# Dispersive shift and critical photon number of a transmon

## Model and result

A transmon detuned from a resonator shifts the resonator frequency by an amount that depends on the transmon state. We set $\hbar=1$ throughout.

The transmon Hamiltonian is $4E_C\hat q^2-E_J\cos\varphi$, with charging energy $E_C$, Josephson energy $E_J\gg E_C$ and $[\varphi,\hat q]=i$. Put $\varphi=(2E_C/E_J)^{1/4}(b+b^\dagger)$ and expand the cosine to fourth order. The quadratic part is an oscillator of frequency $\sqrt{8E_JE_C}$, and the quartic term is $-(E_C/12)(b+b^\dagger)^4$. We keep the number-conserving part of the fourth power, $6b^{\dagger2}b^2+12b^\dagger b+3$, and couple the transmon to one resonator mode $a$ in the rotating-wave approximation. Up to a constant,

$$H=\omega_r a^\dagger a+\omega_q b^\dagger b-\frac{E_C}{2}b^{\dagger2}b^2+g\,(a^\dagger b+ab^\dagger),\tag{1}$$

with $\omega_q=\sqrt{8E_JE_C}-E_C$ and $g>0$. The detuning is $\Delta=\omega_q-\omega_r$.

Let $|j,n\rangle$ be the bare state with transmon level $j$ and $n$ photons. The Hamiltonian conserves $N=j+n$, so it splits into tridiagonal blocks of size $N+1$. After $N\omega_r$ is subtracted, the diagonal elements and the elements linking $j$ to $j+1$ are

$$\varepsilon_j=j\Delta-\frac{E_C}{2}j(j-1),\qquad t_j=g\sqrt{(j+1)(N-j)}.\tag{2}$$

Since $\varepsilon_j-\varepsilon_k=(j-k)[\Delta-(j+k-1)E_C/2]$, the levels $j=0$ and $j=1$ are nondegenerate in every block provided that

$$\Delta\neq 0,\ \tfrac12E_C,\ E_C,\ \tfrac32E_C,\ \dots\tag{3}$$

We assume this. The energies $E_{0,n}$ and $E_{1,n}$ that grow out of these levels are then power series in $g$. They are even in $g$, because $a\to-a$ reverses the sign of the coupling.

**Result.** Define $\sigma_z=|1\rangle\langle1|-|0\rangle\langle0|$. To order $g^2$ and up to a constant, the two lowest transmon levels are described in the dressed basis by

$$H_{\rm eff}=(\omega_r'+\chi\sigma_z)\,a^\dagger a+\frac{\omega_q'}{2}\sigma_z,\tag{4}$$

$$\chi=-\frac{g^2E_C}{\Delta(\Delta-E_C)},\qquad \omega_r'=\omega_r-\frac{g^2}{\Delta-E_C},\qquad \omega_q'=\omega_q+\frac{g^2}{\Delta}.\tag{5}$$

The resonator frequencies for the two qubit states differ by $2\chi$. The two-level limit, $E_C\to\infty$ in (1) at fixed $g$ and $\Delta$, gives $\chi=g^2/\Delta$ for $n\ll n_{\rm crit}=\Delta^2/4g^2$. At finite $E_C$ the $1\to2$ transition adds a second scale, $n_{12}=(\Delta-E_C)^2/8g^2$.

## Route A: Schrieffer–Wolff transformation

This route starts from the uncoupled anharmonic transmon and removes the coupling order by order.

### The generator

Write $H=H_0+V$, where $H_0$ is (1) at $g=0$ and

$$V=\sum_j g_j\,(X_j+X_j^\dagger),\qquad X_j=a\,|j+1\rangle\langle j|,\qquad g_j=g\sqrt{j+1}.$$

The operator $X_j$ absorbs a photon and raises the transmon by one level. It changes the bare energy by $\Delta_j=\Delta-jE_C$, so $[H_0,X_j]=\Delta_jX_j$. The anti-Hermitian operator

$$S=\sum_j\frac{g_j}{\Delta_j}\,(X_j-X_j^\dagger)$$

therefore satisfies $[S,H_0]=-V$. In the Baker–Campbell–Hausdorff series the first-order terms cancel, and $\tfrac12[S,[S,H_0]]=-\tfrac12[S,V]$ removes half of $[S,V]$:

$$e^SHe^{-S}=H_0+\tfrac12[S,V]+O(g^3).$$

### The second-order Hamiltonian

With $\hat n=a^\dagger a$, the commutators needed are

$$[X_j,X_k^\dagger]=\delta_{jk}\Big[(\hat n+1)|j+1\rangle\langle j+1|-\hat n\,|j\rangle\langle j|\Big],\qquad [X_{j+1},X_j]=a^2|j+2\rangle\langle j|,$$

and $[X_j,X_k]=0$ unless $|j-k|=1$. They give

$$\tfrac12[S,V]=\sum_j\chi_{j,j+1}\Big[(\hat n+1)|j+1\rangle\langle j+1|-\hat n\,|j\rangle\langle j|\Big]+\sum_j\eta_j\Big[a^2|j+2\rangle\langle j|+\text{h.c.}\Big],\tag{6}$$

where

$$\chi_{j,j+1}=\frac{g_j^2}{\Delta_j},\qquad \eta_j=\frac{g_jg_{j+1}}{2}\left(\frac1{\Delta_{j+1}}-\frac1{\Delta_j}\right).$$

The $\eta_j$ terms exchange two photons and connect states whose bare energies differ by $2\Delta-(2j+1)E_C$. They are off-diagonal and of order $g^2$, so under condition (3) they change the energies at order $g^4$. The energies to order $g^2$ are the diagonal elements:

$$E_{0,n}=n(\omega_r-\chi_{01}),\qquad E_{1,n}=\omega_q+\chi_{01}+n(\omega_r+\chi_{01}-\chi_{12}).$$

Here $\chi_{01}=g^2/\Delta$ and $\chi_{12}=2g^2/(\Delta-E_C)$. In (4) the coefficients of $n$ are $\omega_r'-\chi$ and $\omega_r'+\chi$. Their mean gives $\omega_r'=\omega_r-\chi_{12}/2$, and the splitting at $n=0$ gives $\omega_q'=\omega_q+\chi_{01}$. Half their difference is

$$\chi=\chi_{01}-\frac{\chi_{12}}{2}=\frac{g^2}{\Delta}-\frac{g^2}{\Delta-E_C}=-\frac{g^2E_C}{\Delta(\Delta-E_C)}.$$

This establishes (4) and (5).

### The photon range

The expansion parameters are the matrix elements of $S$. Between $|j,n\rangle$ and $|j+1,n-1\rangle$ the magnitude is $g_j\sqrt n/|\Delta_j|$. The state $|0,n\rangle$ couples to $|1,n-1\rangle$, while $|1,n\rangle$ couples to both $|0,n+1\rangle$ and $|2,n-1\rangle$. Requiring four times the square of each element to be small gives

$$n+1\ll n_{\rm crit}=\frac{\Delta^2}{4g^2},\qquad n\ll n_{12}=\frac{(\Delta-E_C)^2}{8g^2}.\tag{7}$$

The factor four is fixed by the two-level limit. As $E_C\to\infty$ the levels $j\ge2$ decouple and $\chi_{12}\to0$, leaving $\chi=g^2/\Delta$. Each block with $N\ge1$ reduces to a $2\times2$ matrix with eigenvalues

$$N\omega_r+\frac\Delta2\pm\frac\Delta2\sqrt{1+\frac{N}{n_{\rm crit}}}.$$

The term linear in $N/n_{\rm crit}$ is the dispersive shift $\pm Ng^2/\Delta$. The square root has a branch point at $N/n_{\rm crit}=-1$, so the series in the coupling converges for $N<n_{\rm crit}$ and diverges for $N>n_{\rm crit}$.

## Route B: normal modes and their Kerr interaction

This route first diagonalises the linear circuit, to all orders in $g$, and then asks how the transmon nonlinearity is shared between the normal modes.

### The normal modes

With $c=\cos\theta$ and $s=\sin\theta$, define

$$A=ca-sb,\qquad B=cb+sa,\qquad \tan2\theta=\frac{2g}{\Delta},\qquad |\theta|<\frac\pi4.$$

The rotation preserves the boson commutators, and this angle cancels the cross term. The quadratic part of (1) becomes $\omega_AA^\dagger A+\omega_BB^\dagger B$, with

$$\omega_{B,A}=\frac{\omega_q+\omega_r}{2}\pm\frac\Delta2\sqrt{1+\frac{4g^2}{\Delta^2}}.$$

The upper sign belongs to the transmon-like mode $B$. For $g\ll|\Delta|$,

$$s=\frac g\Delta+O(g^3),\qquad \omega_A=\omega_r-\frac{g^2}{\Delta}+O(g^4),\qquad \omega_B=\omega_q+\frac{g^2}{\Delta}+O(g^4).$$

Substituting $b=cB-sA$ into the nonlinearity gives

$$\begin{aligned}b^{\dagger2}b^2={}&c^4B^{\dagger2}B^2-2c^3s\,(B^{\dagger2}BA+\text{h.c.})+4c^2s^2A^\dagger A\,B^\dagger B\\&+c^2s^2(B^{\dagger2}A^2+\text{h.c.})-2cs^3(A^\dagger B^\dagger A^2+\text{h.c.})+s^4A^{\dagger2}A^2,\end{aligned}\tag{8}$$

which enters $H$ multiplied by $-E_C/2$.

Let $|m,n)$ have $m$ quanta in $B$ and $n$ quanta in $A$. The first term of (8) is diagonal and contains no factor $s$, so we include it in the unperturbed energies, $m\omega_B+n\omega_A-\tfrac12E_Cc^4m(m-1)$. The other terms are treated by Rayleigh–Schrödinger perturbation theory in $s$.

### The two ladders

For $m=0$, the term of order $s$ and the cross-Kerr term $A^\dagger A\,B^\dagger B$ both annihilate the state. Hence $E_{0,n}=n\omega_A+O(g^4)$.

For $m=1$ there are two contributions of order $s^2$:

1. The cross-Kerr term shifts $|1,n)$ by $-2E_Cs^2n$ in first order.
2. The term $B^{\dagger2}BA$ connects $|1,n)$ to $|2,n-1)$ with leading matrix element $E_Cs\sqrt{2n}$. The energy of the second state minus that of the first is $\Delta-E_C+O(g^2)$. The second-order shift is therefore $-2E_C^2s^2n/(\Delta-E_C)$.

With $s=g/\Delta$, their sum is

$$-2n\,\frac{g^2E_C}{\Delta^2}\left(1+\frac{E_C}{\Delta-E_C}\right)=-2n\,\frac{g^2E_C}{\Delta(\Delta-E_C)}\equiv2n\chi.\tag{9}$$

Thus $E_{1,n}=\omega_B+n(\omega_A+2\chi)+O(g^4)$. The two ladders form the spectrum of (4), with $\omega_q'=\omega_B$ and

$$\omega_r'=\omega_A+\chi=\omega_r-\frac{g^2}{\Delta-E_C}$$

to order $g^2$. All three coefficients agree with (5), and $E_C\to\infty$ in (9) gives $\chi=g^2/\Delta$.

### The photon range

The amplitude of $|2,n-1)$ in the perturbed state $|1,n)$ is $-E_Cs\sqrt{2n}/(\Delta-E_C)=\sqrt{2n}\,\chi/g$. Requiring four times its square to be small gives

$$n\ll n_B=\frac{g^2}{8\chi^2}.\tag{10}$$

In the two-level limit $n_B\to n_{\rm crit}/2$, so this route finds the scale $\Delta^2/g^2$ independently.

Equation (8) also gives the first nonlinear term of the ground-state ladder. The term $A^{\dagger2}A^2$ shifts $|0,n)$ by $-\tfrac12E_Cs^4n(n-1)$. The term $B^{\dagger2}A^2$ connects it to $|2,n-2)$, with leading matrix element $-\tfrac12E_Cs^2\sqrt{2n(n-1)}$ and energy difference $2\Delta-E_C$. Adding the first-order and second-order shifts gives

$$E_{0,n}=n\omega_A+Kn(n-1)+O(g^6),\qquad K=-\frac{g^4E_C}{\Delta^3(2\Delta-E_C)}.\tag{11}$$

In the two-level limit $K\to g^4/\Delta^3$. The ratio of the nonlinear term to the linear shift $ng^2/\Delta$ is then $(n-1)/4n_{\rm crit}$, which is small for $n\ll n_{\rm crit}$.

## The straddling regime

For $0<\Delta<E_C$ the resonator frequency lies between the two transitions, $\omega_q-E_C<\omega_r<\omega_q$. Then $\chi_{01}>0$ and $\chi_{12}<0$, and the two contributions add:

$$\chi=\frac{g^2}{\Delta}+\frac{g^2}{E_C-\Delta}=\frac{g^2}{\Delta}\,\frac{E_C}{E_C-\Delta}.$$

The shift is positive and exceeds the two-level value by the factor $E_C/(E_C-\Delta)$. For $\Delta<0$ or $\Delta>E_C$, the product $\Delta(\Delta-E_C)$ is positive and $\chi$ is negative.

In the straddling regime the photon scales of the two routes are related by

$$\frac1{\sqrt{n_B}}=\sqrt{\frac2{n_{\rm crit}}}+\frac1{\sqrt{n_{12}}}.$$

The single condition (10) therefore implies both $n\ll n_{\rm crit}$ and $n\ll n_{12}$. The scale $n_{12}$ is the smaller of these two when $\Delta>(\sqrt2-1)E_C$.

One detuning excluded by (3) lies inside the interval: the midpoint $\Delta=E_C/2$, where $K$ has its pole. There $|0,n\rangle$ and $|2,n-2\rangle$ are degenerate. Both (6) and (8) couple them with the matrix element $-\chi\sqrt{n(n-1)/2}$, which is of the same order in $g$ as the dispersive shift. For $n\ge2$ the ground-state ladder at the midpoint is consequently not described by (4).

### A numerical example

Take a model with the assumed parameters $E_C/2\pi$ = 300 MHz, $\Delta/2\pi$ = 100 MHz and $g/2\pi$ = 10 MHz. Equation (5) gives $\chi/2\pi$ = 1.50 MHz. The two-level value is 1 MHz, and (5) at the opposite detuning $-\Delta$ gives −0.750 MHz. The photon scales are $n_{\rm crit}$ = 25, $n_{12}$ = 50 and $n_B$ = 5.56.

To compare with the full model, diagonalise the blocks (2) numerically and form

$$\chi(n)=\tfrac12\big[(E_{1,n+1}-E_{1,n})-(E_{0,n+1}-E_{0,n})\big].$$

Here $0<\Delta<E_C/2$, so $\varepsilon_1>\varepsilon_0>\varepsilon_2>\dots$. A real symmetric tridiagonal matrix with nonzero off-diagonal elements has simple eigenvalues, so this order persists as $g$ grows. In each block with $N\ge1$, the highest eigenvalue belongs to $j=1$ and the next to $j=0$.

| $n$ | $n/n_B$ | $\chi(n)/2\pi$ (MHz) | $\chi(n)/\chi$ |
|---|---|---|---|
| 0 | 0 | 1.46 | 0.976 |
| 2 | 0.360 | 1.36 | 0.909 |
| 10 | 1.80 | 1.08 | 0.720 |
| 20 | 3.60 | 0.865 | 0.577 |

The model's shift is positive in every row and falls further below (5) as $n$ increases. In the last row it has lost more than a quarter of that value, although $n$ is still below $n_{\rm crit}$.

The full model's shift $\chi(n)$ is compared with the second-order result (5) in the figure, which shows their ratio against $g$ for the four photon numbers of the table, at fixed $E_C/2\pi$ = 300 MHz and $\Delta/2\pi$ = 100 MHz. All four curves approach 1 at weak coupling. The larger $n$ is, the smaller the coupling at which the ratio falls away from 1, as expected from (10) with $n_B\propto1/g^2$.

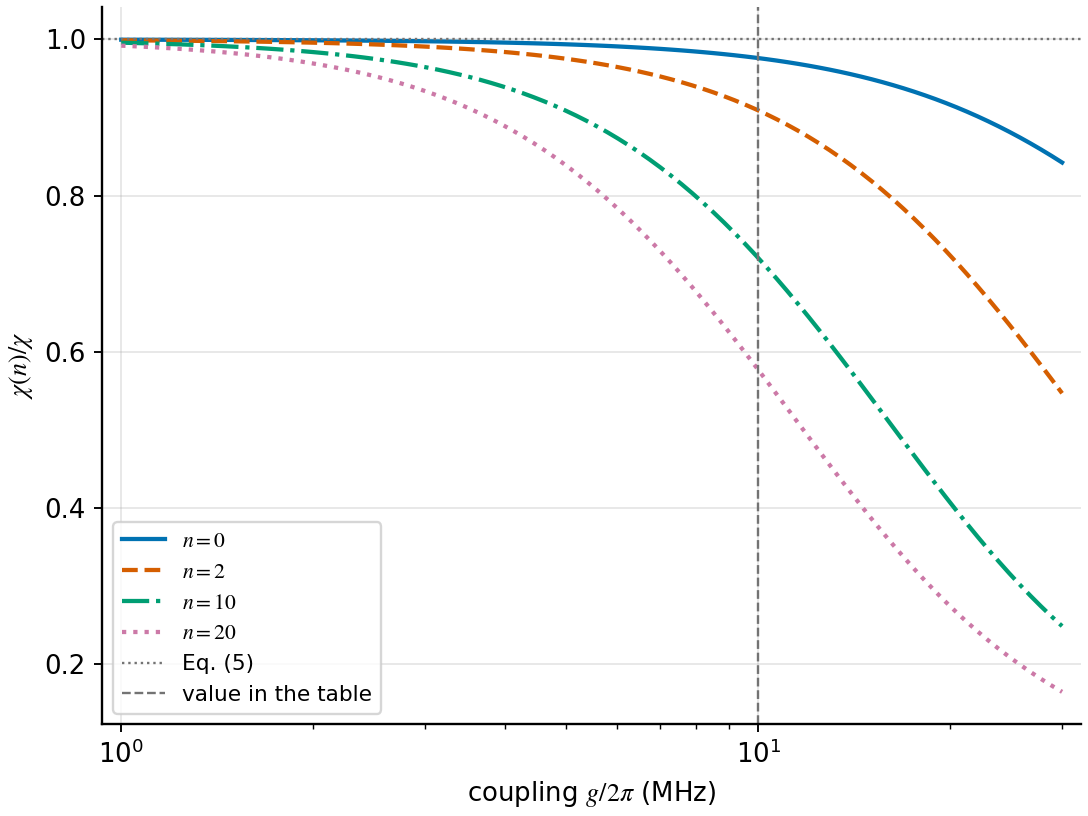

## What each route assumes

**Both routes** start from (1). Its premises are a cosine expanded to fourth order with the number-conserving terms kept, a single resonator mode, rotating-wave coupling, and no drive or loss. Both use the nondegeneracy condition (3) and give the energies to order $g^2$ at fixed $n$, $\Delta$ and $E_C$.

**Route A** treats the whole coupling as the perturbation.

- The single-photon mixing must be small, as stated in (7).
- The two-photon mixing must be small: $2|\eta_j|\sqrt{n(n-1)}\ll|2\Delta-(2j+1)E_C|$ for $j=0,1$.
- The commutators leading to (6) do not use the particular values of $g_j$ and $\Delta_j$. The form $\chi=\chi_{01}-\chi_{12}/2$ thus holds for any nondegenerate ladder with rotating-wave coupling between neighbouring levels. The closed form (5) needs $g_1=\sqrt2\,g$ and $\Delta_1=\Delta-E_C$.

**Route B** treats the part of the nonlinearity that involves mode $A$ as the perturbation.

- The coupling must be linear in $b$ and $b^\dagger$, so that a rotation diagonalises the quadratic part. This builds in $g_j=g\sqrt{j+1}$.
- The rotation angle must be small, $g\ll|\Delta|$, and the photon number must satisfy (10). The admixtures caused by the off-diagonal terms of order $s^2$ and $s^3$ in (8) must be small as well.
- The self-Kerr term of $B$ must stay in the unperturbed energies. Expanding (9) in $E_C/\Delta$ gives a series that converges for $E_C<|\Delta|$, which excludes the straddling regime. Its first term, $\chi=-g^2E_C/\Delta^2$, has the wrong sign there.

The two sets of conditions differ because the routes measure mixing from different bases. As $E_C\to0$ at fixed $\Delta$, the scales in (7) stay finite while $n_B$ diverges. In that limit the normal modes diagonalise (1), and $\chi(n)=0$ at every photon number.